# Ligand balance in dechlorosilylation ALD

## Statement

Consider atomic layer deposition (ALD) from a chloride $\mathrm{ACl}_{z_A}$ and a silyl compound $\mathrm{B(SiR_3)}_{z_B}$, with R an alkyl group. Assume that each reacting molecule leaves its central atom in the solid, and that chlorine and silyl groups leave the solid only as $\mathrm{R_3SiCl}$.

Over any interval, let $N_A$ and $N_B$ count the deposited central atoms. Let $\Delta C$ and $\Delta S$ be the changes in the numbers of chlorine atoms and silyl groups held by the solid, on its surface or buried. All counts are per unit area. Then

$$z_AN_A-z_BN_B=\Delta C-\Delta S. \tag{1}$$

For $N_B>0$, therefore,

$$\frac{N_A}{N_B}=\frac{z_B}{z_A} \tag{2}$$

if and only if $\Delta C=\Delta S$, however the release of $\mathrm{R_3SiCl}$ is split between the half-cycles. A steady cycle, which restores the surface and buries no ligands, meets this condition. For A = Sb and B = Te, $z_A=3$ and $z_B=2$, giving

$$2\,\mathrm{SbCl_3}+3\,\mathrm{(Et_3Si)_2Te}\to\mathrm{Sb_2Te_3}+6\,\mathrm{Et_3SiCl}.$$

## Proof

Let the chloride and silyl pulses release $P_A$ and $P_B$ molecules of $\mathrm{R_3SiCl}$. Each molecule removes one ligand of each kind, so

$$\Delta C=z_AN_A-P_A-P_B,\qquad \Delta S=z_BN_B-P_A-P_B.$$

Subtraction eliminates both releases and gives (1).

## Two-state model

Take a constant density $\sigma$ of surface sites, each carrying either $s$ silyl groups or $c$ chlorine atoms. No ligands are buried. A cycle has two self-limiting steps, with $0<a,b\le1$:

1. The chloride pulse converts a fraction $a$ of the silyl sites into chlorine sites. Each conversion releases $s$ molecules and leaves $c$ chlorine atoms, so it deposits on average $(s+c)/z_A$ atoms of A.
2. The silyl pulse converts a fraction $b$ of the chlorine sites into silyl sites. Each conversion releases $c$ molecules and leaves $s$ silyl groups, so it deposits on average $(s+c)/z_B$ atoms of B.

Let $\theta_n$ be the fraction of silyl sites after cycle $n$. The conversions per site in that cycle are $u_n=a\theta_{n-1}$ and $v_n=b[1-(1-a)\theta_{n-1}]$. Hence

$$\theta_n=\theta_{n-1}-u_n+v_n=b+\lambda\theta_{n-1},\qquad\lambda=(1-a)(1-b).$$

Starting from a chlorinated surface, $\theta_0=0$,

$$\theta_n=\theta_*(1-\lambda^n),\qquad\theta_*=\frac{b}{1-\lambda}.$$

Summing $u_k$ and $v_k$ over the first $n$ cycles gives

$$U_n=a\theta_*\left[n-\frac{1-\lambda^n}{1-\lambda}\right],\qquad V_n=U_n+\theta_n.$$

The deposits are $N_A=\sigma(s+c)U_n/z_A$ and $N_B=\sigma(s+c)V_n/z_B$, so

$$\frac{N_A}{N_B}=\frac{z_B}{z_A}\,\frac{U_n}{U_n+\theta_n}. \tag{3}$$

This ratio is independent of $s$ and $c$, which set the split.

## Numbers and comparison with the theorem

For the Sb–Te model, assume $\sigma$ = 0.4 nm⁻², $a$ = 0.8, $b$ = 0.6 and the tabulated pairs $(s,c)$. Then $\theta_*$ = 0.652. At this fixed point both pulses convert $a\theta_*$ = 0.522 of all sites, and each cycle obeys (2):

| $s$ | $c$ | Share of Et₃SiCl released in the SbCl₃ pulse | Sb per cycle (nm⁻²) | Te per cycle (nm⁻²) | Sb/Te |
|---|---|---|---|---|---|
| 1 | 5 | 0.167 | 0.417 | 0.626 | 0.667 |
| 2 | 2 | 0.500 | 0.278 | 0.417 | 0.667 |
| 5 | 1 | 0.833 | 0.417 | 0.626 | 0.667 |

Counted from the chlorinated start, the ligand inventories change by $\Delta C=-\sigma c\theta_n$ and $\Delta S=\sigma s\theta_n$. The deposits satisfy

$$z_AN_A-z_BN_B=-\sigma(s+c)\theta_n=\Delta C-\Delta S,$$

which reproduces (1). By (3), the cumulative Sb/Te ratio is 0.284 after 2 cycles, 0.585 after 10 and 0.658 after 100. Because $\theta_n$ stays bounded while $U_n$ grows linearly, the ratio tends to 2/3, with a relative deficit asymptotic to $1/(an)$.

All curves of the cumulative ratio (3) against $n$, drawn for $b$ = 0.6 with $a$ = 0.8 and three smaller values, approach the same limit 2/3 from below. They start from zero at $n=1$, because the first chloride pulse finds no silyl sites. A less complete chloride pulse delays the approach but does not change the limit.

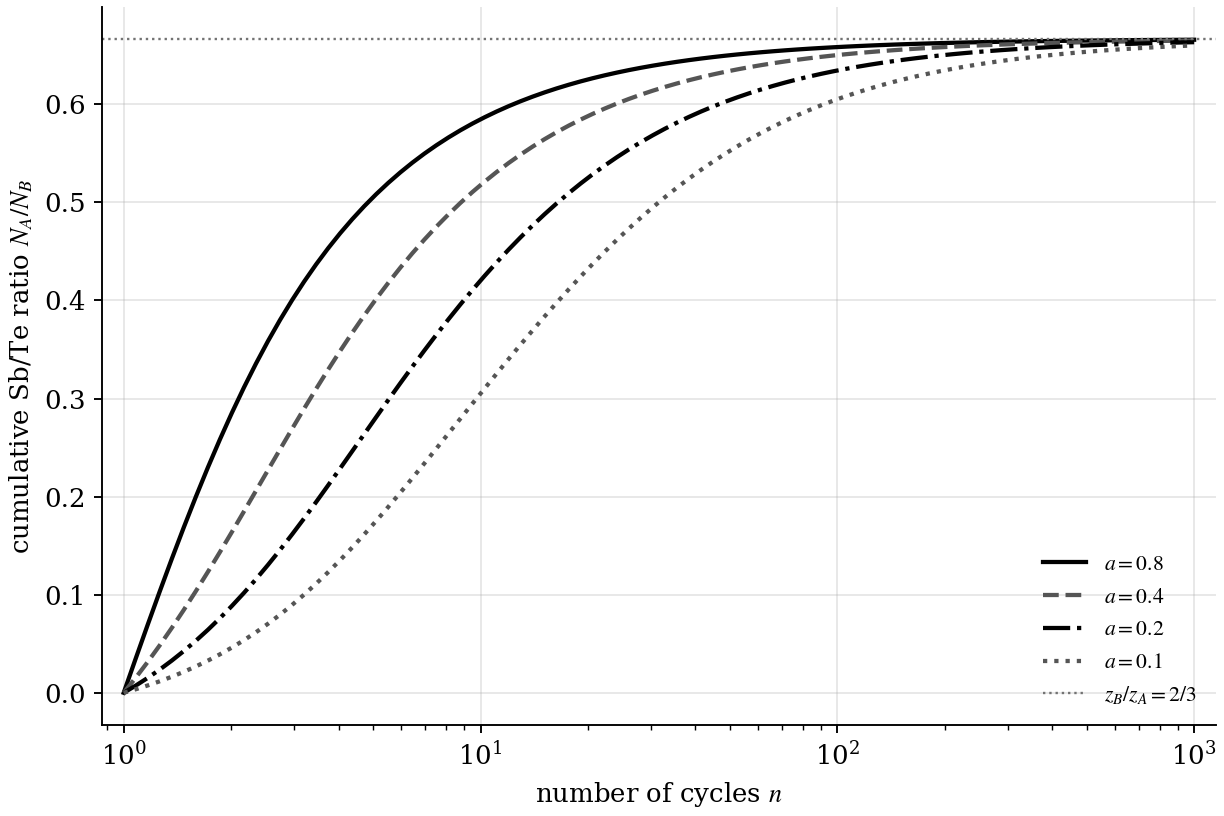

